# Matrix-tree constants and the algebraic conditions for complex balance

## Statement

**Conventions.** A finite reaction network has species concentrations $c=(c_1,\dots,c_m)$, all positive and divided by a fixed reference concentration, so that they are pure numbers. A complex is a vector $y$ of non-negative integers, and $c^y=\prod_i c_i^{y_i}$. The reaction $y\to y'$ between distinct complexes runs at the mass-action rate $k_{y\to y'}c^y$ with $k_{y\to y'}>0$, so every rate constant is an inverse time. Every complex takes part in a reaction.

There are $n$ complexes. The connected parts of the reaction graph are the linkage classes $\mathcal C_1,\dots,\mathcal C_\ell$. The reaction vectors $y'-y$ span a space of dimension $s$, and the deficiency is
$$\delta=n-\ell-s .$$
The network is weakly reversible: within each linkage class a directed path leads from every complex to every other.

The kinetic Laplacian $A$ has the entries
$$A_{y'y}=k_{y\to y'}\ (y'\neq y),\qquad A_{yy}=-\sum_{y'}k_{y\to y'},$$
with $k=0$ for an absent reaction. With $\Psi_y(c)=c^y$ the rate equations are $\dot c=\sum_y y\,(A\Psi)_y$. A state $c$ is *complex balanced* if $A\Psi(c)=0$, that is, if inflow equals outflow at each complex. Such a state is steady.

A spanning tree directed to $y$ is a set of reactions in the class of $y$ in which every complex except $y$ has exactly one outgoing reaction, $y$ has none, and all paths end at $y$. The matrix-tree constant of $y$ is
$$K_y=\sum_{\text{trees }T\text{ directed to }y}\ \prod_{(x\to x')\in T}k_{x\to x'} .\tag{1}$$

**Theorem.**

1. All $K_y$ are positive. The kernel of $A$ has dimension $\ell$; a basis consists of the vectors $K^{(j)}$ with entries $K_y$ on $\mathcal C_j$ and zero elsewhere.
2. A state $c$ is complex balanced if and only if there are factors $\lambda_j>0$ with
$$c^y=\lambda_jK_y\quad\text{for all }y\in\mathcal C_j,\ j=1,\dots,\ell .\tag{2}$$
3. Let $U$ be the space of vectors $u$, with one entry per complex, for which
$$\sum_y u_y\,y=0,\qquad \sum_{y\in\mathcal C_j}u_y=0\ \text{ for each }j .\tag{3}$$
Then $\dim U=\delta$, and $U$ has a basis of integer vectors $u^{(1)},\dots,u^{(\delta)}$. A complex-balanced state exists if and only if
$$\prod_yK_y^{u^{(i)}_y}=1,\qquad i=1,\dots,\delta .\tag{4}$$
Moving the negative exponents to the right turns each relation into an equality of two monomials, a binomial relation. No relation in (4) follows from the others. For $\delta=0$ there is no condition.

Part 2 follows from part 1: $A\Psi=0$ means $\Psi=\sum_j\lambda_jK^{(j)}$, and $\lambda_j>0$ because $\Psi$ and $K$ are positive.

For three complexes 1, 2, 3 joined by all six reactions, with $k_{ab}$ the constant of $a\to b$, three trees lead to complex 1:
$$K_1=k_{21}k_{31}+k_{21}k_{32}+k_{23}k_{31}.$$

## Application: a three-state metal site

Take a model surface of a wiring metal under a gas of atoms A. A site is bare ($S_0$), reactant-bound ($S_1$, holding A) or product-bound ($S_2$, holding A$_2$). Its one-way cycle is
$$S_0\xrightarrow{k_1}S_1\xrightarrow{k_2}S_2\xrightarrow{k_3}S_0 .$$
The first two steps each take up one A from the gas, and the third releases A$_2$. The gas pressure is fixed and contained in $k_1$ and $k_2$. The coverages $\theta_0,\theta_1,\theta_2$ are fractions of the sites and add to 1.

Each state has one tree directed to it:
$$K_{S_0}=k_2k_3,\qquad K_{S_1}=k_1k_3,\qquad K_{S_2}=k_1k_2 .$$
The cycle alone has $n=3$, $\ell=1$, $s=2$, hence $\delta=0$. It is complex balanced for all positive rate constants, with
$$\theta_i=\frac{1/k_{i+1}}{1/k_1+1/k_2+1/k_3},\qquad J=k_1\theta_0=\frac{1}{1/k_1+1/k_2+1/k_3}.\tag{5}$$
The turnover rate $J$ per site is positive, so complex balance does not require the circulation to vanish.

Now let two sites exchange their load, with rates proportional to products of coverages:
$$2S_1\underset{k_5}{\overset{k_4}{\rightleftharpoons}}S_0+S_2 .$$
This adds two complexes and one linkage class, but its reaction vector is already in the span. Thus $n=5$, $\ell=2$, $s=2$ and $\delta=1$. The new constants are $K_{2S_1}=k_5$ and $K_{S_0+S_2}=k_4$. In the order $S_0,S_1,S_2,2S_1,S_0+S_2$ the vector $u=(1,-2,1,1,-1)$ spans $U$, and (4) reads
$$K_{S_0}K_{S_2}K_{2S_1}=K_{S_1}^2K_{S_0+S_2}\quad\Longleftrightarrow\quad k_2^2k_5=k_1k_3k_4 .\tag{6}$$

For the assumed constants $k_1=$ 2, $k_2=$ 3, $k_3=$ 6 and $k_4=$ 3 s$^{-1}$, relation (6) demands $k_5=$ 4.00 s$^{-1}$. The coverages are then $\theta_0=$ 0.500, $\theta_1=$ 0.333, $\theta_2=$ 0.167, and $J=$ 1.00 s$^{-1}$.

With the assumed value $k_5=$ 8 s$^{-1}$ instead, relation (6) fails and no complex-balanced state exists. A positive steady state can still be found. Let $q=k_4\theta_1^2-k_5\theta_0\theta_2$ be the net rate of the exchange. Steadiness requires
$$k_2\theta_1=k_1\theta_0-2q,\qquad k_3\theta_2=k_1\theta_0-q,$$
and the site sum then gives
$$\theta_0=\frac{1+q(2/k_2+1/k_3)}{k_1(1/k_1+1/k_2+1/k_3)} .$$
Solving for $q$ yields $q=$ −0.145 s$^{-1}$ and coverages 0.440, 0.390 and 0.171. The exchange runs with a net rate towards $2S_1$, which the cycle compensates species by species but not complex by complex.

The net exchange rate $q$ in the steady state is plotted against $k_5$, with $k_1=$ 2, $k_2=$ 3, $k_3=$ 6 and $k_4=$ 3 s$^{-1}$ held fixed. It falls as $k_5$ grows and crosses zero only at the value demanded by (6), $k_5=$ 4.00 s$^{-1}$, where the steady state is complex balanced. Below this value the exchange runs with a net rate towards $S_0+S_2$, above it towards $2S_1$.

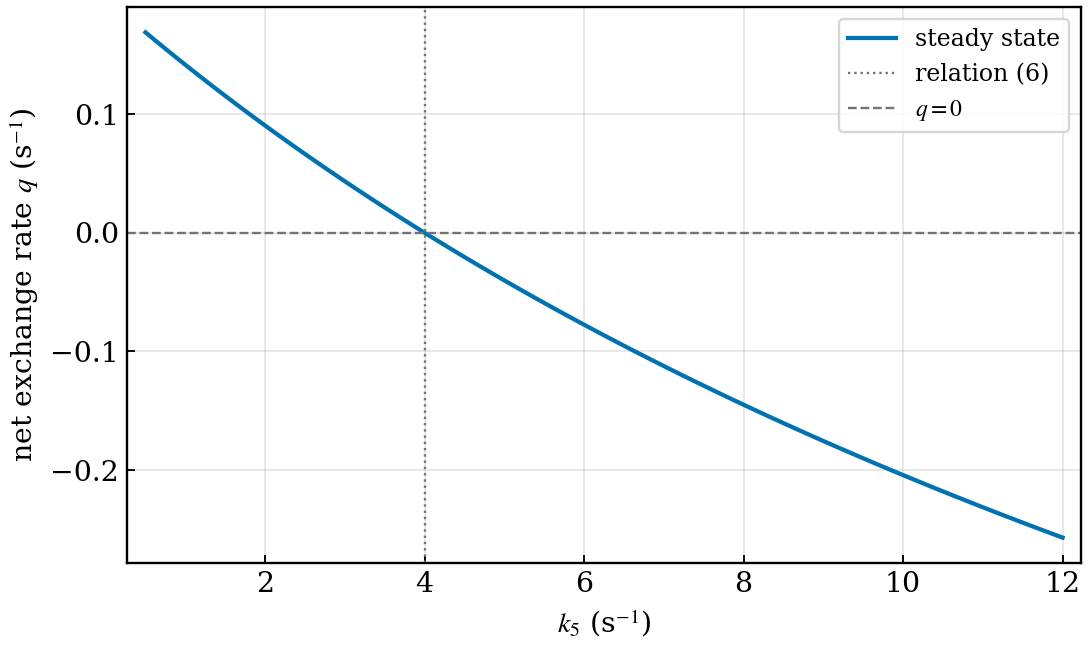

## First derivation: tree surgery and orthogonality

**Positivity.** Fix $y$. From every other complex in its class take the first reaction of a shortest path to $y$. Each step lowers the distance to $y$ by one, so these reactions form a tree directed to $y$. Hence $K_y>0$.

**The tree vector lies in the kernel.** Consider the sets $H$ of reactions in the class in which every complex has exactly one outgoing reaction and in which there is exactly one directed cycle, passing through $y$. Let $W$ be the sum, over all such $H$, of the products of their rate constants.

- Deleting the reaction that leaves $y$ turns $H$ into a tree directed to $y$. Conversely, such a tree together with any reaction $y\to y'$ is a set $H$. Therefore $W=K_y\sum_{y'}k_{y\to y'}$.
- Deleting instead the cycle's reaction $x\to y$ leaves a tree directed to $x$. Conversely, a tree directed to $x$ together with $x\to y$ is a set $H$. Therefore $W=\sum_xk_{x\to y}K_x$.

Equating the two gives
$$\sum_xk_{x\to y}K_x=K_y\sum_{y'}k_{y\to y'},\tag{7}$$
which is $(AK^{(j)})_y=0$.

**Nothing else lies in the kernel.** $A$ has one block per linkage class. Let a real vector $v$ on one class satisfy $Av=0$, and put $r_y=v_y/K_y$. Choose $y$ so that $r_y$ is largest. Then $(Av)_y=0$ and (7) give
$$\sum_xk_{x\to y}K_x(r_y-r_x)=0 .$$
No term is negative, so $r_x=r_y$ for every $x$ with a reaction to $y$. Repeating the argument backwards along paths reaches the whole class. So $v$ is a multiple of $K^{(j)}$, which proves part 1.

**Solvability.** Put $\mu_i=\ln c_i$ and $\nu_j=-\ln\lambda_j$. The logarithm of (2) is the linear system
$$y\cdot\mu+\nu_j=\ln K_y,\qquad y\in\mathcal C_j .\tag{8}$$
A system $M^{\mathsf T}z=b$ is solvable if and only if $b\cdot u=0$ for every $u$ with $Mu=0$. Here $z=(\mu,\nu)$, and column $y$ of $M$ is $(y,e_j)$, where $e_j$ is the $j$-th unit vector. Thus $Mu=0$ is precisely (3), and the criterion becomes $\sum_yu_y\ln K_y=0$ for all $u\in U$. It suffices to impose it on a basis, which gives (4).

**Counting.** The vectors whose entries sum to zero on each class form a space of dimension $n-\ell$. It is spanned by differences of unit vectors belonging to complexes in the same class. The map $u\mapsto\sum_yu_yy$ sends these to differences $y'-y$, which are signed sums of reaction vectors along paths, and it reaches every reaction vector. Its image has dimension $s$, so its kernel $U$ has dimension $n-\ell-s=\delta$. Since (3) has integer coefficients, $U$ has a rational basis, and clearing denominators makes it integer.

**Independence.** Divide all constants of reactions leaving $y$ by $a_y>0$, for every $y$. A tree directed to $y$ uses one reaction from each other complex of its class, so $K_y$ is multiplied by $a_y$ and by a factor common to the class. The common factors cancel in (4), and the $i$-th product is multiplied by $\prod_ya_y^{u^{(i)}_y}$. The $u^{(i)}$ are linearly independent, so the $\ln a_y$ can be chosen to give these $\delta$ multipliers any positive values. Hence any one relation can be violated while the others hold. $\blacksquare$

## Second derivation: determinants and elimination

**Minors are tree sums.** Let $L$ be the block of $-A$ for one class. Its column $x$ is $\sum_{x'}k_{x\to x'}(e_x-e_{x'})$, with $e_x$ the unit vector of complex $x$. Delete row and column $y$, which amounts to setting $e_y=0$. A determinant is linear in each column, so the minor is
$$\det L_{(y)}=\sum_f\Big(\prod_{x\neq y}k_{x\to f(x)}\Big)\det\big[e_x-e_{f(x)}\big]_{x\neq y},$$
where $f$ chooses one reaction $x\to f(x)$ for each $x\neq y$.

- If the choices contain a cycle, the columns along it sum to zero and the determinant vanishes.
- If they contain none, every path ends at $y$ and the choices form a tree. Ordering the complexes by their number of steps to $y$ makes the matrix triangular with unit diagonal, so the determinant is 1.

Hence $\det L_{(y)}=K_y$. Weak reversibility supplies a path from each complex to $y$; choosing first steps of shortest paths gives at least one tree, so $K_y>0$.

**The kernel.** The columns of $L$ sum to zero, so $\det L=0$. A nonzero minor of size one less shows that the kernel and the left kernel of $L$ are both one-dimensional; the left kernel is spanned by $(1,\dots,1)$. The adjugate satisfies
$$L\,\mathrm{adj}L=\mathrm{adj}L\,L=0 .$$
By the second equality each row of $\mathrm{adj}L$ is constant. Its diagonal entry is $K_y$, so the whole row $y$ equals $K_y$. By the first equality the columns, each equal to the vector of the $K_y$, lie in the kernel and therefore span it. Collecting the classes proves part 1.

**Rank.** Write $m_y=(y,e_j)$ for $y\in\mathcal C_j$, so that (8) reads $m_y\cdot z=\ln K_y$. Pick a reference complex in each class and subtract its vector from the others of that class. The differences have the form $(y-y_{\rm ref},0)$ and span a space of dimension $s$. The $\ell$ reference vectors remain independent of them through their last $\ell$ entries. The rank of all $m_y$ is thus $s+\ell$.

**Elimination.** Choose a set $B$ of $s+\ell$ complexes whose vectors $m_b$ are linearly independent. The equations for $b\in B$ then have a solution $z$ for any right-hand sides. Each of the $n-s-\ell=\delta$ remaining complexes $x$ has a unique expansion $m_x=\sum_{b\in B}q_{xb}m_b$ with rational $q_{xb}$. Its equation therefore holds if and only if
$$K_x=\prod_{b\in B}K_b^{q_{xb}} .\tag{9}$$
These $\delta$ relations are necessary and sufficient. Raised to a common denominator of the exponents, each becomes binomial.

The exponent vector of (9), with entry 1 at $x$ and $-q_{xb}$ at $b$, satisfies (3). The $\delta$ vectors are independent, since each has its own entry at $x$. The solution space of (3) has dimension $n-(s+\ell)=\delta$, so they form a basis of $U$. In logarithms the relations are linear, so (9) is equivalent to (4) for every basis.

**Independence.** Divide column $x$ of $L$ by $a_x$ for one remaining complex $x$. Up to a factor common to its class, which cancels in (9), this multiplies $K_x$ by $a_x$ and leaves the other constants unchanged. So each relation in (9) can be switched on or off separately. The equivalence of the two sets of linear relations carries independence over to (4). $\blacksquare$

For the site with exchange, take $B=\{S_0,S_1,S_2,2S_1\}$. Then $m_{S_0+S_2}=m_{S_0}-2m_{S_1}+m_{S_2}+m_{2S_1}$, and (9) returns (6).

## What each route assumes

**Both routes** assume a finite, weakly reversible graph, positive rate constants, positive concentrations and rates proportional to $c^y$. Positivity permits the logarithm in (8).

**The first route** obtains (7) by matching sets of reactions, a step that needs neither connectivity nor positive constants. Its proof that the kernel is no larger compares real numbers by size and does need positive constants and directed paths. Solvability rests on the orthogonality criterion for linear systems.

**The second route** obtains the minors by expanding a determinant in its columns and evaluating each term. Its kernel step needs one nonzero $K_y$ per class and no comparison of sizes. Solvability rests on a choice of independent complexes.

**The application** further assumes one-way cycle steps, fixed gas pressure and exchange rates proportional to products of mean coverages.